# Light impurity or stiff springs?

A model chain of identical atoms (114 u, joined by nearest-neighbour springs of constant $k$) can carry vibrations only up to 10.76 THz. With one impurity in it, the chain shows an extra mode at 11.27 THz, localised around the impurity. Two explanations fit that frequency:

- **L:** the impurity is light (80 u) and its springs are unchanged.
- **H:** the impurity is heavy (255 u) and both its springs are stiffer, $k' = 1.80\,k$.

The figure shows the calculated displacement sizes for both, and for a third candidate, **S**: an impurity of host mass with moderately stiffer springs. The impurity is atom 0.

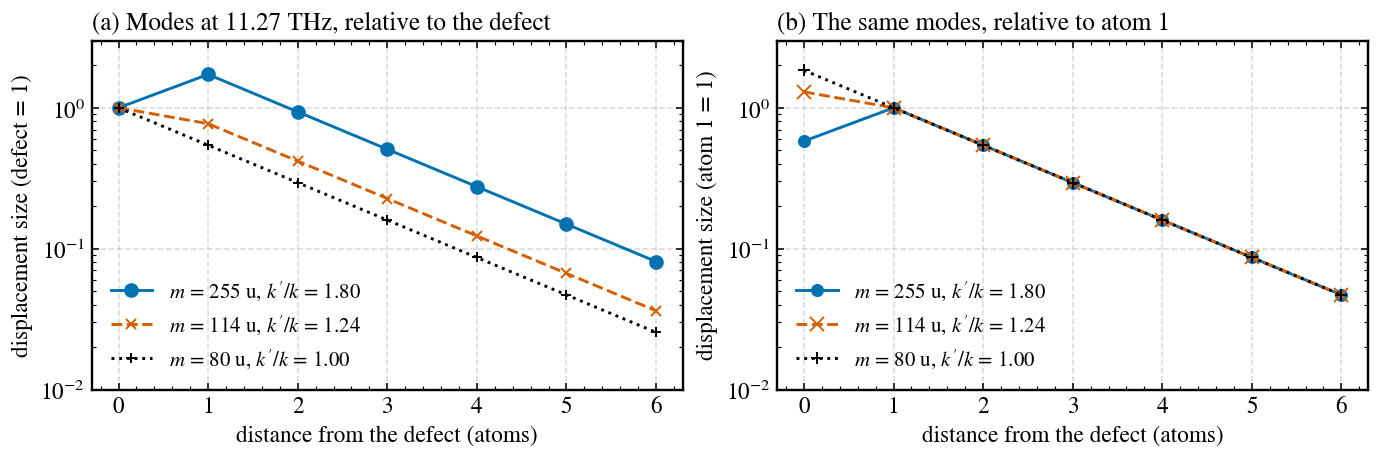

## Exercise

Suppose a probe can compare the displacement sizes of any two atoms in this mode, giving their ratio to within ±20%.

1. Choose the two atoms that best decide between L and H, taking signal strength into account. Which pairs would be useless?
2. Predict the outcome for L and for H. How simple could the deciding observation be?
3. Would the same measurement separate S from L? If not, what precision would?

## Solution

**1. The pair.** In panel (b) the three curves coincide from atom 1 outward, so any pair that leaves out the impurity gives the same ratio in every case. From atom 2 outward, each atom has the host mass and two host springs. The frequency alone then fixes how fast the motion dies away, and all three candidates share that frequency.

The pair must therefore include atom 0. Its best partner is atom 1: more distant atoms carry the same information, but with a weaker signal.

**2. The outcome.** Let $R$ be the displacement size of atom 1 divided by that of atom 0. Panel (a) gives it directly as the height at atom 1:

- L: $R \approx 0.54$, or 0.43 to 0.65 with the error
- H: $R \approx 1.7$, or about 1.4 to 2.0

The ranges are far apart and lie on opposite sides of 1. It is enough to find out which atom moves more: the impurity (L) or its neighbour (H).

The reason lies in the force balance on the impurity. Neighbours move in opposite directions, so each spring is stretched by the sum of the two displacement sizes, and

$$m\omega^2 = 2k'(1+R),$$

where $m$ is the impurity mass and $\omega$ the angular frequency. At fixed $\omega$, $R$ measures $m/k'$. That quotient is larger for H, because its mass is up by more than its springs are.

**3. The third candidate.** The orange curve gives $R \approx 0.77$, or 0.62 to 0.92 with the error. This overlaps the range for L, so ±20% can't guarantee a decision. Both candidates also have $R<1$, so asking which atom moves more doesn't help either.

At ±10% the ranges become 0.49 to 0.59 for L and 0.69 to 0.85 for S, which no longer touch. Plan for ±10% if S has to be considered; for L against H, the coarser probe will do.

Cost: the calculation behind this took 0.03 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The machine was shared with other jobs.
